Löwdin's bracketing function and its Newton step

1. Premises and notation

Let H be a Hermitian matrix of finite dimension in an orthonormal basis Φ₀, Φ₁, …, Φₙ, with n ≥ 1. The reference function Φ₀ spans the space P, and the remaining functions span the space Q. In this partitioning H consists of

- the real number H₀₀ = ⟨Φ₀|H|Φ₀⟩,
- the column b = H_Q0 with elements H_j0, j = 1, …, n, whose adjoint is the row b† = H_0Q,
- the Hermitian matrix M = H_QQ with elements H_jk, j, k = 1, …, n.

The eigenvalues of M are μ₁ ≤ μ₂ ≤ … ≤ μₙ, with orthonormal eigenvectors v_k. The lowest eigenvalue of H is E₁. The parameter e is a real energy that differs from every μ_k, so that e − M has an inverse. The bracketing function is

f(e) = H₀₀ + b†(e − M)⁻¹b.   (1)

Inserting the eigenvectors of M gives

f(e) = H₀₀ + Σ_k |v_k†b|²/(e − μ_k).   (2)

Thus f is real, every pole of f is an eigenvalue of M, and f is differentiable on any interval that contains no μ_k.

2. The trial function that belongs to e

Define a function ψ_e with coefficient 1 on Φ₀ (intermediate normalisation) and with the column of Q coefficients

c(e) = (e − M)⁻¹b.   (3)

Apply H − e to ψ_e. The Q rows give b + (M − e)c = b − b = 0. The reference row gives H₀₀ − e + b†c = f(e) − e. Together,

(H − e)ψ_e = [f(e) − e]Φ₀.   (4)

If f(E) = E, the right-hand side vanishes and ψ_E is an eigenvector of H with eigenvalue E.

Conversely, let χ be an eigenvector of H whose eigenvalue E is not an eigenvalue of M. Its coefficient on Φ₀ cannot vanish: otherwise the Q rows would read Mχ_Q = Eχ_Q with χ_Q ≠ 0, contrary to the assumption. Scale χ so that this coefficient is 1. The Q rows then read b + (M − E)χ_Q = 0, hence χ_Q = c(E), and the reference row becomes f(E) = E. Outside the spectrum of M, the eigenvalues of H are therefore the same numbers as the solutions of f(E) = E.

3. The derivative

For two admissible energies e and e + δ,

(e + δ − M)⁻¹ − (e − M)⁻¹ = −δ (e + δ − M)⁻¹(e − M)⁻¹,

as multiplication from the left by e + δ − M and from the right by e − M confirms. Dividing by δ and letting δ → 0 shows that the derivative of (e − M)⁻¹ is −(e − M)⁻². Since e is real and M is Hermitian, (e − M)⁻¹ is Hermitian as well, and

f′(e) = −b†(e − M)⁻²b = −c†c = −⟨Qψ_e|Qψ_e⟩ ≤ 0.   (5)

Here Qψ_e is the part of ψ_e in the space Q. The squared norm of the whole function follows from its unit coefficient on Φ₀:

⟨ψ_e|ψ_e⟩ = 1 + c†c = 1 − f′(e).   (6)

4. The bracketing theorem

Let y = f(e), and assume that the closed interval between e and y contains no eigenvalue of M. Then f is continuous and non-increasing on this interval. Consider g(x) = f(x) − x.

Case y < e. Monotonicity gives f(y) ≥ f(e) = y, so g(y) ≥ 0, while g(e) = y − e < 0. By the intermediate value theorem g has a zero in the interval.

Case y > e. Now f(y) ≤ f(e) = y, so g(y) ≤ 0, while g(e) = y − e > 0. Again g has a zero in the interval.

Case y = e. Then e itself is a zero of g.

By Section 2 each such zero is an eigenvalue of H. Hence e and f(e) enclose an eigenvalue, endpoints included.

Below μ₁ the eigenvalue can be identified. By (5), g′ = f′ − 1 ≤ −1 there, so g has at most one zero below μ₁. Every eigenvalue of H below μ₁ is such a zero. If the interval lies below μ₁, the enclosed eigenvalue is therefore E₁, since a lower eigenvalue would be a second zero.

5. The Newton step is a Rayleigh quotient

Newton's method for g(x) = 0 replaces e by

ē = e − g(e)/g′(e) = e + [f(e) − e]/[1 − f′(e)].   (7)

The denominator is at least 1 by (5). Over the common denominator,

ē = [e − e f′(e) + f(e) − e]/[1 − f′(e)] = [f(e) − e f′(e)]/[1 − f′(e)].   (8)

Now take the scalar product of (4) with ψ_e. Because ⟨ψ_e|Φ₀⟩ = 1,

⟨ψ_e|H|ψ_e⟩ − e⟨ψ_e|ψ_e⟩ = f(e) − e.

Division by the squared norm (6) gives

⟨ψ_e|H|ψ_e⟩/⟨ψ_e|ψ_e⟩ = e + [f(e) − e]/[1 − f′(e)] = ē.   (9)

The Newton step thus equals the Rayleigh quotient of ψ_e. Expanding ψ_e in the eigenvectors of H shows that this quotient is a weighted mean of the eigenvalues, with non-negative weights that sum to 1. Therefore ē ≥ E₁.

6. The improved bracket

Suppose f(e) < e < μ₁. The interval from f(e) to e then lies below μ₁, and Section 4 gives f(e) ≤ E₁ ≤ e. Equation (7) gives ē < e, and the variational bound gives ē ≥ E₁. Hence

f(e) ≤ E₁ ≤ ē < e.   (10)

The width of the new bracket follows from (7):

ē − f(e) = [e − f(e)] − [e − f(e)]/[1 − f′(e)] = w[e − f(e)],   w = −f′(e)/[1 − f′(e)].   (11)

By (5) and (6), w is the fraction of the squared norm of ψ_e that lies in Q. The Newton step shortens the bracket by this factor.

The procedure can be repeated from ē. Since ē < e < μ₁ and f is non-increasing below μ₁, f(ē) ≥ f(e): the lower bound does not fall. Since g decreases and vanishes at E₁, ē ≥ E₁ also implies f(ē) ≤ ē.

7. Illustration: Li⁺ in three configurations

Take the nonrelativistic Hamiltonian of two electrons and a fixed point nucleus with Z = 3. Lengths are in bohr and energies in hartree:

H = h(1) + h(2) + 1/r₁₂,   h = −½∇² − Z/r.

The 1s and 2s Slater orbitals have radial factors e^(−ζr) and r e^(−ζr). Their common exponent is an assumed parameter of the basis, set to ζ = Z. With t = Zr, orthonormalisation gives φ_a = √Z u_a(t)/(r√(4π)), where

u₀ = 2t e^(−t),   u₁ = 2√3 (t − 2t²/3) e^(−t),   ∫₀^∞ u_a u_b dt = δ_ab.

For these s functions h acts on u_a as Z²(−½ d²/dt² − 1/t). Since u₀″ = 2(t − 2)e^(−t), this operator gives −(Z²/2)u₀ when applied to u₀. Thus h₀₀ = −Z²/2 and, by orthogonality, h₀₁ = 0. Integration by parts in the kinetic term gives

h₁₁ = Z² ∫₀^∞ (½u₁′² − u₁²/t) dt = Z²(7/6 − 1) = Z²/6.

For the repulsion, the average of 1/r₁₂ over the angles is the inverse of the larger radius. Let ρ_ab = u_a u_b and N_ab(t) = ∫₀^t ρ_ab(s) ds. Splitting the double integral according to which electron is farther out gives

(ab|cd) = Z ∫₀^∞ [ρ_ab N_cd + ρ_cd N_ab] dt/t.

The cumulative functions are

N₀₀ = 1 − (1 + 2t + 2t²)e^(−2t),
N₀₁ = (4/√3)t³e^(−2t),
N₁₁ = 1 − (1 + 2t + 2t² − 8t³/3 + 8t⁴/3)e^(−2t).

With ∫₀^∞ tᵐe^(−kt) dt = m!/k^(m+1) for k = 2 and k = 4, the integrals become

(00|00) = 5Z/8,   (00|01) = 5Z/(16√3),   (01|01) = Z/8,
(00|11) = Z/2,   (01|11) = Z/(4√3),   (11|11) = 7Z/16.

The spatial configurations, each multiplied by the singlet spin function, are

Φ₀ = φ₀φ₀,   Φ₁ = (φ₀φ₁ + φ₁φ₀)/√2,   Φ₂ = φ₁φ₁.

Expanding the products, with h₀₁ = 0, yields

H₀₀ = 2h₀₀ + (00|00) = -7.12500
H₀₁ = √2 (00|01) = 0.76547
H₀₂ = (01|01) = 0.37500
H₁₁ = h₀₀ + h₁₁ + (00|11) + (01|01) = -1.12500
H₁₂ = √2 (01|11) = 0.61237
H₂₂ = 2h₁₁ + (11|11) = 4.31250

all in hartree. The matrix is real and symmetric. Inverting the 2 × 2 matrix e − M in (3) gives

D = (e − H₁₁)(e − H₂₂) − H₁₂²,
c₁ = [(e − H₂₂)H₀₁ + H₁₂H₀₂]/D,
c₂ = [H₁₂H₀₁ + (e − H₁₁)H₀₂]/D,

and then f = H₀₀ + H₀₁c₁ + H₀₂c₂ and f′ = −(c₁² + c₂²).

Start at e = H₀₀. The lowest eigenvalue of M is μ₁ = -1.19311 hartree, which lies above e. The coefficients are c₁ = -0.12491 and c₂ = -0.02610, so that

f(e) = -7.230404 hartree,   f′(e) = -0.016285.

The interval from f(e) to e has a width of 0.105404 hartree and lies below μ₁, so it contains E₁. The Newton step (8) gives

ē = -7.228715 hartree.

By (10), E₁ lies between f(e) and ē. The weight in Q is w = 0.01602, and the width is reduced to 0.001689 hartree, in agreement with (11).

One further evaluation at ē gives f(ē) = -7.22874307 hartree, hence

-7.22874307 ≤ E₁ ≤ -7.22871539 hartree.

Diagonalisation of the 3 × 3 matrix gives E₁ = -7.22874264 hartree, inside this bracket. The two-sided bound concerns the lowest eigenvalue of the three-configuration matrix. For the ground-state energy of the Hamiltonian itself, the variational principle makes both E₁ and ē upper bounds.

How does the bracket from f(e) to ē depend on the starting energy e? For the same three-configuration matrix, with Z = 3 and ζ = Z, both bounds are plotted against e, from just above E₁ to higher energies that still lie below μ₁. The bracket closes as e approaches E₁, where ē is much the closer bound, whereas at the upper end of the plotted range ē has risen so far that f(e) is the closer one.

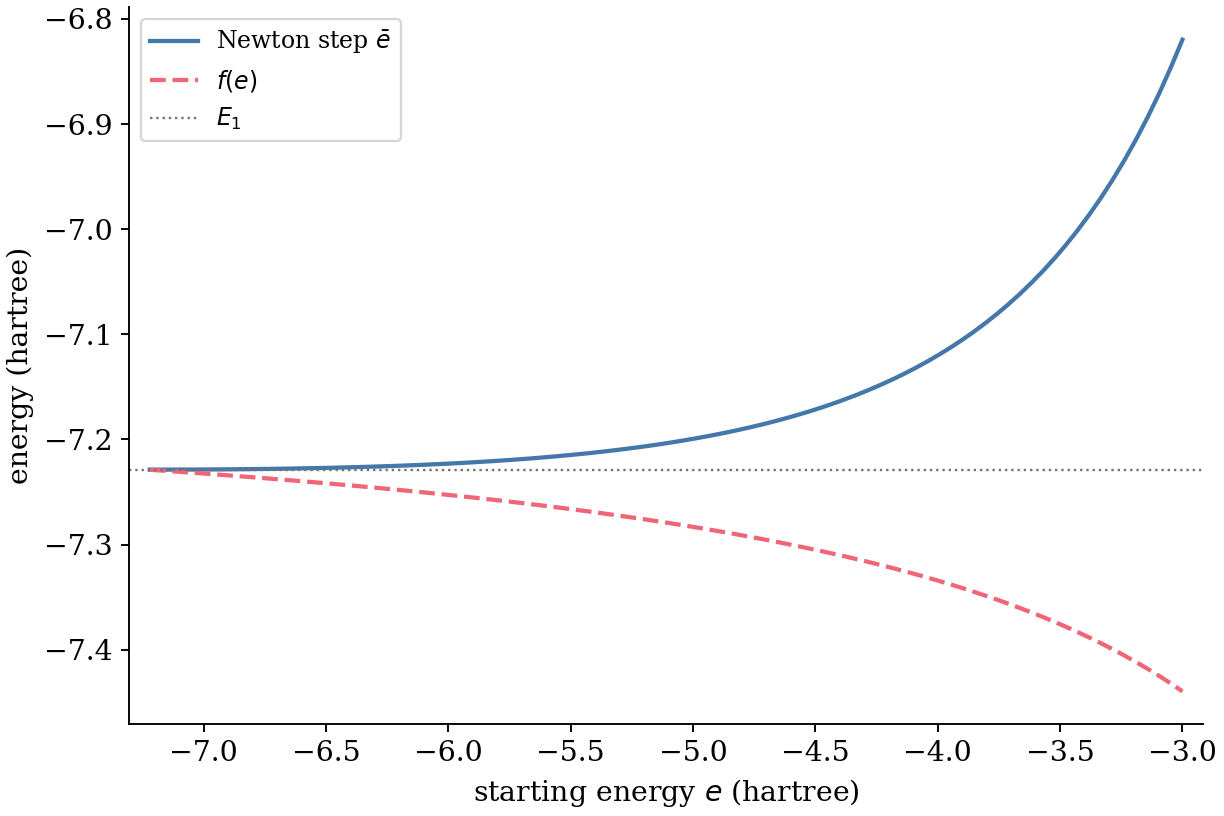

